# Appendix: Forsén–Hoffman saturation transfer in six problems

**Premises and notation.** A spin-1/2 nucleus in a static field along $z$ jumps between two sites A and B, with first-order rate constants $k_{AB}$ (from A to B) and $k_{BA}$ (from B to A). The jumps are instantaneous, have no memory and leave the spin orientation unchanged. The site populations are in chemical equilibrium, so that $k_{AB}p_A=k_{BA}p_B$.

Each site gives its own resolved line, whose intensity after a read pulse is proportional to the longitudinal magnetisation $M_A$ or $M_B$. Without exchange these magnetisations would relax exponentially, at rates $R_{1A}$ and $R_{1B}$, to the thermal values $M_A^0$ and $M_B^0$. The thermal polarisation per spin is taken to be the same at both sites, so that $M_A^0/M_B^0=p_A/p_B$. Cross relaxation is left out until Problem 5. All relaxation and exchange rates are positive. The sites are called *symmetric* if they differ in resonance frequency but share the same relaxation rates, the same exchange constant $k$ and the same thermal magnetisation $M^0$.

## Problem 1. Exchange and relaxation without irradiation

Set up the equations of motion for $M_A$ and $M_B$. Find the rates at which a disturbance decays, in general and for symmetric sites.

**Solution.** In a time $dt$ a fraction $k_{AB}\,dt$ of the spins at A moves to B and carries its magnetisation along, while a fraction $k_{BA}\,dt$ of the spins at B moves to A. Adding relaxation gives the longitudinal Bloch–McConnell equations

$$
\begin{aligned}
\dot M_A&=-R_{1A}(M_A-M_A^0)-k_{AB}M_A+k_{BA}M_B,\\
\dot M_B&=-R_{1B}(M_B-M_B^0)-k_{BA}M_B+k_{AB}M_A.
\end{aligned}\tag{1}
$$

By the premises,

$$
k_{AB}M_A^0=k_{BA}M_B^0,\tag{2}
$$

so the thermal state is stationary. Define $\lambda_A=R_{1A}+k_{AB}$ and $\lambda_B=R_{1B}+k_{BA}$. The deviations $\delta M_j=M_j-M_j^0$ then obey

$$
\frac{d}{dt}\begin{pmatrix}\delta M_A\\ \delta M_B\end{pmatrix}
=-\begin{pmatrix}\lambda_A&-k_{BA}\\-k_{AB}&\lambda_B\end{pmatrix}
\begin{pmatrix}\delta M_A\\ \delta M_B\end{pmatrix}.
$$

The decay rates are the eigenvalues of this matrix,

$$
\lambda_\pm=\frac{\lambda_A+\lambda_B}{2}\pm\sqrt{\frac{(\lambda_A-\lambda_B)^2}{4}+k_{AB}k_{BA}}.\tag{3}
$$

A general disturbance therefore decays as a sum of two exponentials, whose rates depend on all four constants. For symmetric sites the sum $\delta M_A+\delta M_B$ decays at $\lambda_-=R_1$ and the difference at $\lambda_+=R_1+2k$. Inverting both lines equally leaves the difference at zero, and the recovery then contains no information on $k$. For $k$ to appear in the longitudinal recovery of symmetric sites, the initial deviations $\delta M_A$ and $\delta M_B$ must differ.

## Problem 2. Ideal saturation of site B

The system is in thermal equilibrium until $t=0$. From then on a selective radio-frequency field holds $M_B=0$ and has no direct effect on A. Find $M_A(t)$, and express $k_{AB}$ and $R_{1A}$ through observable quantities.

**Solution.** The constraint $M_B=0$ replaces the second of equations (1) and removes the return term from the first:

$$
\dot M_A=-\lambda_AM_A+R_{1A}M_A^0 .
$$

Put $m(t)=M_A(t)/M_A^0$, with $m(0)=1$. Multiplication by $e^{\lambda_At}$ gives $d(me^{\lambda_At})/dt=R_{1A}e^{\lambda_At}$, and integration from $0$ to $t$ yields

$$
m(t)=f+(1-f)\,e^{-t/T_{1\mathrm{app}}},\tag{4}
$$

where the apparent relaxation time and the residual fraction are

$$
\frac{1}{T_{1\mathrm{app}}}=\lambda_A=R_{1A}+k_{AB},\qquad
f=\frac{M_A(\infty)}{M_A^0}=\frac{R_{1A}}{R_{1A}+k_{AB}}.\tag{5}
$$

The decay is a single exponential, and neither $R_{1B}$ nor $k_{BA}$ appears in it. Spins leave A with their polarisation and return with none; the plateau is reached when relaxation at A makes up this loss. Since $1-f=k_{AB}/\lambda_A$, equations (5) invert to the Forsén–Hoffman relations

$$
\boxed{\;k_{AB}=\frac{1-M_A(\infty)/M_A^0}{T_{1\mathrm{app}}},\qquad
R_{1A}=\frac{M_A(\infty)/M_A^0}{T_{1\mathrm{app}}}\;}\tag{6}
$$

The plateau fixes the ratio of the two rates, and the time constant fixes their sum. The initial slope of (4) is $\dot m(0)=-k_{AB}$, whatever the value of $R_{1A}$.

Two normalised readings suffice to evaluate (6): the plateau $f$ and one value $m_1=m(t_1)$ at a finite time $t_1>0$. Solving (4) for the rate gives

$$
\frac{1}{T_{1\mathrm{app}}}=\frac{1}{t_1}\ln\frac{1-f}{m_1-f}.\tag{7}
$$

## Problem 3. The range of measurable rates

Let $f$ and $m_1$ carry independent errors with the same standard deviation $\varepsilon$, and treat $M_A^0$ and $t_1$ as free of error. Find, to first order in $\varepsilon$, the relative standard deviations $\varepsilon_k$ of $k_{AB}$ and $\varepsilon_R$ of $R_{1A}$ as functions of $x=k_{AB}/R_{1A}$. For $t_1=T_{1\mathrm{app}}$ and $\varepsilon$ = 0.005, find the range of $x$ in which both are below 10 %.

**Solution.** Write $\theta=\lambda_At_1$, so that $m_1=f+(1-f)e^{-\theta}$. Varying this relation gives

$$
\delta m_1=(1-e^{-\theta})\,\delta f-(1-f)\,\theta e^{-\theta}\,\frac{\delta\lambda_A}{\lambda_A},
$$

and hence

$$
\frac{\delta\lambda_A}{\lambda_A}=\frac{(e^\theta-1)\,\delta f-e^\theta\,\delta m_1}{\theta\,(1-f)}.
$$

From (6),

$$
\frac{\delta k_{AB}}{k_{AB}}=\frac{\delta\lambda_A}{\lambda_A}-\frac{\delta f}{1-f},\qquad
\frac{\delta R_{1A}}{R_{1A}}=\frac{\delta\lambda_A}{\lambda_A}+\frac{\delta f}{f}.
$$

By (5), $f=1/(1+x)$, so that $1/(1-f)=1+1/x$ and $(1-f)/f=x$. Collecting the coefficients of the independent errors $\delta f$ and $\delta m_1$ and adding them in quadrature gives

$$
\begin{aligned}
\varepsilon_k&=\frac{\varepsilon}{\theta}\Bigl(1+\frac1x\Bigr)\sqrt{(e^\theta-1-\theta)^2+e^{2\theta}},\\
\varepsilon_R&=\frac{\varepsilon}{\theta}\Bigl(1+\frac1x\Bigr)\sqrt{(e^\theta-1+\theta x)^2+e^{2\theta}}.
\end{aligned}\tag{8}
$$

Because $e^\theta-1-\theta>0$, the second root exceeds the first, and $\varepsilon_R>\varepsilon_k$. For $\theta=1$ the noise is amplified as follows.

| $x$ | $f$ | $\varepsilon_k/\varepsilon$ | $\varepsilon_R/\varepsilon$ |
|---|---|---|---|
| 1/20 | 20/21 | 59.0 | 68.1 |
| 1/5 | 5/6 | 16.9 | 20.0 |
| 1 | 1/2 | 5.62 | 7.69 |
| 5 | 1/6 | 3.37 | 8.70 |
| 20 | 1/21 | 2.95 | 23.0 |

For $x\ll1$ both errors grow as $1/x$, because the loss of intensity, $1-f\simeq x$, sinks into the noise. For $x\gg1$ the plateau $f\simeq1/x$ sinks into the noise instead. Then $\varepsilon_R$ grows in proportion to $x$, while $\varepsilon_k/\varepsilon$ tends to the constant 2.81.

At $\theta=1$, with $b=e-1$, the condition $d\varepsilon_R/dx=0$ becomes

$$
x^3+bx^2-bx-b^2-e^2=0 .
$$

The coefficients change sign once, so by Descartes' rule there is one positive root. It lies at $x$ = 1.93 and is the minimum of $\varepsilon_R$. On either side of it $\varepsilon_R$ reaches 10 % once, at $x$ = 0.20 and at $x$ = 17, and these values bound the required range.

Thus $k_{AB}$ is measurable when it is not much smaller than $R_{1A}$, and both rates are obtained together when they are comparable.

## Problem 4. Saturation by a field of finite strength

Take symmetric sites with transverse relaxation rate $R_2$. A continuous field with nutation frequency $\omega_1$ is resonant with B, and A is offset by $\Delta\neq0$; both are angular frequencies. Find the steady state, and give conditions on $\omega_1$ under which the plateau (5) is recovered.

**Solution.** Work in the frame rotating with the irradiation and keep the co-rotating component of the field. Adopt the sign convention $\dot{\mathbf M}_j=\boldsymbol\Omega_j\times\mathbf M_j$ for the precession, with $\boldsymbol\Omega_A=(\omega_1,0,\Delta)$ and $\boldsymbol\Omega_B=(\omega_1,0,0)$. With $u_j=M_{jx}+iM_{jy}$, $\rho=R_2+k$ and $\lambda=R_1+k$, the Bloch equations with exchange are

$$
\begin{aligned}
\dot u_A&=-(\rho-i\Delta)u_A+ku_B-i\omega_1M_A,\\
\dot u_B&=-\rho u_B+ku_A-i\omega_1M_B,\\
\dot M_A&=-\lambda M_A+kM_B+R_1M^0+\omega_1\operatorname{Im}u_A,\\
\dot M_B&=-\lambda M_B+kM_A+R_1M^0+\omega_1\operatorname{Im}u_B.
\end{aligned}\tag{9}
$$

In the steady state the first two equations give, with $a=\rho^2-k^2>0$,

$$
u_A=-i\omega_1\frac{\rho M_A+kM_B}{a-i\rho\Delta},\qquad
u_B=-i\omega_1\frac{kM_A+(\rho-i\Delta)M_B}{a-i\rho\Delta}.
$$

Their imaginary parts can be written as $\omega_1\operatorname{Im}u_A=-w_AM_A-w_XM_B$ and $\omega_1\operatorname{Im}u_B=-w_XM_A-w_BM_B$, where

$$
w_A=\frac{\omega_1^2a\rho}{N},\qquad
w_X=\frac{\omega_1^2ak}{N},\qquad
w_B=\frac{\omega_1^2\rho\,(a+\Delta^2)}{N},\tag{10}
$$

and $N=a^2+\rho^2\Delta^2$. The steady fractions $f_j=M_j/M^0$ then satisfy

$$
\begin{aligned}
(\lambda+w_A)f_A-(k-w_X)f_B&=R_1,\\
(\lambda+w_B)f_B-(k-w_X)f_A&=R_1.
\end{aligned}\tag{11}
$$

The solution is

$$
f_A=\frac{R_1(\lambda+w_B+k-w_X)}{(\lambda+w_A)(\lambda+w_B)-(k-w_X)^2},\tag{12}
$$

and $f_B$ follows by replacing $w_B$ with $w_A$ in the numerator.

If $|\Delta|\to\infty$ first, $w_A$ and $w_X$ vanish and $w_B\to\omega_1^2/\rho$. Letting $\omega_1\to\infty$ afterwards gives $f_A\to R_1/\lambda$, which is (5). If instead $\omega_1\to\infty$ at fixed $\Delta$, the denominator grows as $w_Aw_B-w_X^2=\omega_1^4a/N$ and the numerator as $\omega_1^2$. In that case $f_A\to0$: the field saturates both lines.

To find the useful range between weak and strong irradiation, rearrange the first of equations (11):

$$
(1-f_A)\,\lambda=k+w_Af_A-(k-w_X)f_B .
$$

The left side is the combination that (6) identifies with $k$. Direct saturation of A raises it by $w_Af_A$, and for $w_X<k$ a positive residual magnetisation at B lowers it. Since $w_X<w_A$, both corrections are small compared with $k$ if $w_A\ll k$ and $f_B\ll1$. By the second of equations (11), the latter condition is met when $w_B\gg\lambda$. Because $a<\rho^2$, equations (10) imply $w_A<\omega_1^2\rho/\Delta^2$ and $w_B>\omega_1^2/\rho$. A sufficient condition for the ideal plateau is therefore

$$
\rho\lambda\ll\omega_1^2\ll\frac{k\Delta^2}{\rho}.\tag{13}
$$

Both $\rho$ and $\lambda$ exceed $k$, so (13) implies $k\ll\omega_1\ll|\Delta|$. The exchange is then slow on the scale of the line separation.

## Problem 5. Proton decoupling and cross relaxation

Let the observed nucleus be $^{13}$C, with the protons held saturated long before and throughout the experiment. Allow also a cross-relaxation rate $\sigma$ between the spins at A and B. Describe all cross relaxation by the Solomon equations, without cross-correlation terms. What does $(1-f)/T_{1\mathrm{app}}$ measure under ideal saturation of B?

**Solution.** The Solomon equations add two kinds of term to $\dot M_A$. One is $-\sigma(M_B-M_B^0)$, which fixes the sign convention for $\sigma$. The other is proportional to the deviation of the proton magnetisation from equilibrium, and is constant while the protons are saturated. Let $R_{1A}$ include all contributions to the self-relaxation of A, and collect the constant terms in $q_A$:

$$
\dot M_A=-\lambda_AM_A+(k_{BA}-\sigma)M_B+q_A .
$$

Before B is irradiated, the magnetisations have steady values $\bar M_j=(1+\eta_j)M_j^0$. This defines the nuclear Overhauser enhancements $\eta_j$ in the presence of exchange. Stationarity requires

$$
q_A=\lambda_A\bar M_A-(k_{BA}-\sigma)\bar M_B .
$$

Once $M_B=0$ is imposed, $M_A$ again decays at the single rate $\lambda_A$, now towards $q_A/\lambda_A$. Normalising to the enhanced line, $f=M_A(\infty)/\bar M_A$, and using (2) gives

$$
\frac{1-f}{T_{1\mathrm{app}}}=(k_{BA}-\sigma)\frac{\bar M_B}{\bar M_A}
=\Bigl(k_{AB}-\sigma\frac{p_B}{p_A}\Bigr)\frac{1+\eta_B}{1+\eta_A}.\tag{14}
$$

The experiment measures exchange and cross relaxation together, weighted by the ratio of the enhancements. If $\sigma=0$ and $\eta_A=\eta_B$, the right side is $k_{AB}$. Equations (4) to (8) then hold unchanged, with $\bar M_A$ in place of $M_A^0$.

## Problem 6. The N-methyl carbons of dimethylformamide

Represent dimethylformamide, HC(O)N(CH$_3$)$_2$, at 300 K by the following model. The amide frame is planar; A is the N-methyl carbon on the oxygen side and B is the other one. A half turn about the amide C–N bond interchanges them. Each observed molecule contains one $^{13}$C nucleus. Isotope effects on the rotation and cross relaxation between carbons of different molecules are excluded. The protons are saturated, and the two sites are assumed to have equal relaxation rates and equal enhancements.

Assume a line separation $\Delta/2\pi$ = 500 Hz and a transverse rate $R_2$ = 1 s$^{-1}$. Line B is irradiated with $\omega_1/2\pi$ = 5 Hz. Take as readings $m_1$ = 0.845 at $t_1$ = 12 s and a plateau $f$ = 0.75, each with standard deviation $\varepsilon$ = 0.005. These readings are invented for the exercise, so the results belong to the model and are not data on the compound.

(a) Find $k$ and $R_1$. (b) Find their uncertainties. (c) Determine the error caused by treating the saturation as ideal. (d) Convert $k$ into a Gibbs energy of activation.

**Solution.** (a) The half turn exchanges two chemically identical groups, so $p_A=p_B$ and $k_{AB}=k_{BA}=k$, and the sites are symmetric. A molecule with its $^{13}$C at A has no $^{13}$C at B, so $\sigma=0$. With equal enhancements, (14) reduces to (6).

Equation (7) gives $T_{1\mathrm{app}}$ = 12.4 s. Equations (6) then give

$k$ = 0.0202 s$^{-1}$ and $R_1$ = 0.0605 s$^{-1}$.

The mean residence time at a site is $1/k$ = 49.6 s, and the relaxation time without exchange is $1/R_1$ = 16.5 s. The ratio $k/\Delta$ = 6.4 × 10⁻⁶ is consistent with the premise of resolved lines.

(b) Here $x$ = 0.333 and $\theta$ = 0.968. Equations (8) give $\varepsilon_k$ = 5.6 % and $\varepsilon_R$ = 6.8 %. The standard deviations are thus 0.0011 s$^{-1}$ for $k$ and 0.0041 s$^{-1}$ for $R_1$. Both rates meet the tolerance set in Problem 3.

(c) The three members of (13) are, from left to right, 0.082, 990 and 2.0 × 10⁵ s$^{-2}$. Each inequality holds by more than two orders of magnitude. Equations (10) give $w_A$ = 1.02 × 10⁻⁴ s$^{-1}$ and $w_B$ = 967 s$^{-1}$. With the rates from (a), equation (12) and its counterpart for B give $f_A$ = 0.7491 and $f_B$ = 7.8 × 10⁻⁵.

Condition (13) concerns the plateau, whereas $m_1$ also depends on the transient after the field is switched on. To include it, write (9) as six real equations $\dot{\mathbf v}=L\mathbf v+\mathbf c$ for the Cartesian components of the two magnetisations, normalised to the enhanced line. Their solution is

$$
\mathbf v(t)=\mathbf v_\infty+e^{Lt}\,[\mathbf v(0)-\mathbf v_\infty],\qquad
\mathbf v_\infty=-L^{-1}\mathbf c ,
$$

where $\mathbf v(0)$ has both longitudinal components equal to 1 and no transverse components. Numerical evaluation gives $m(t_1)$ = 0.8443.

Inserting this value and $f_A$ into the ideal relations (7) and (6) returns 0.0203 s$^{-1}$, which exceeds the rate constant put in by 0.52 %. This bias is close to the direct-saturation ratio $w_A/k$ = 0.51 %, and it is less than a fifth of the statistical uncertainty $\varepsilon_k$.

The nutation frequency $\omega_1/2\pi$ is varied in the figure, which shows the steady fractions $f_A$ and $f_B$ from (12) and its counterpart, with the rates from (a), $\Delta/2\pi$ = 500 Hz and $R_2$ = 1 s$^{-1}$. The fraction $f_A$ stays at the ideal plateau well inside the limits set by (13), 0.046 Hz and 70 Hz, and the chosen 5 Hz lies on this flat stretch. A weaker field leaves B incompletely saturated, while a stronger one saturates A as well.

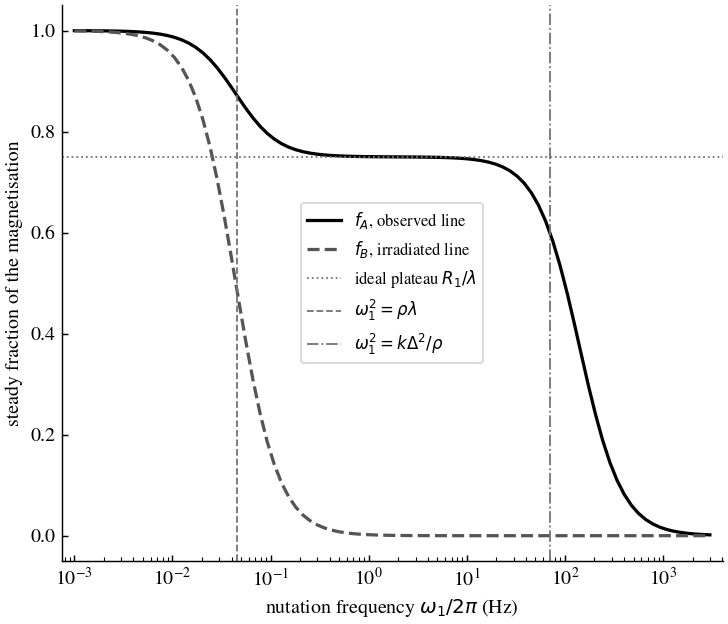

(d) Let $k$ count half turns in either sense, and define the Gibbs energy of activation by the Eyring equation with a transmission coefficient of 1:

$$
k=\frac{k_{\mathrm B}T}{h}\,e^{-\Delta G^\ddagger/RT},\qquad
\Delta G^\ddagger=RT\ln\frac{k_{\mathrm B}T}{hk}.
$$

Here $k_{\mathrm B}$, $h$ and $R$ are the Boltzmann, Planck and gas constants, and $T$ is the temperature. To first order, a relative error $\varepsilon_k$ in the rate constant produces an error $RT\varepsilon_k$ in $\Delta G^\ddagger$. For the model at 300 K, the N-methyl exchange constant $k$ = 0.0202 s$^{-1}$ therefore corresponds to $\Delta G^\ddagger$ = (83.23 ± 0.14) kJ/mol.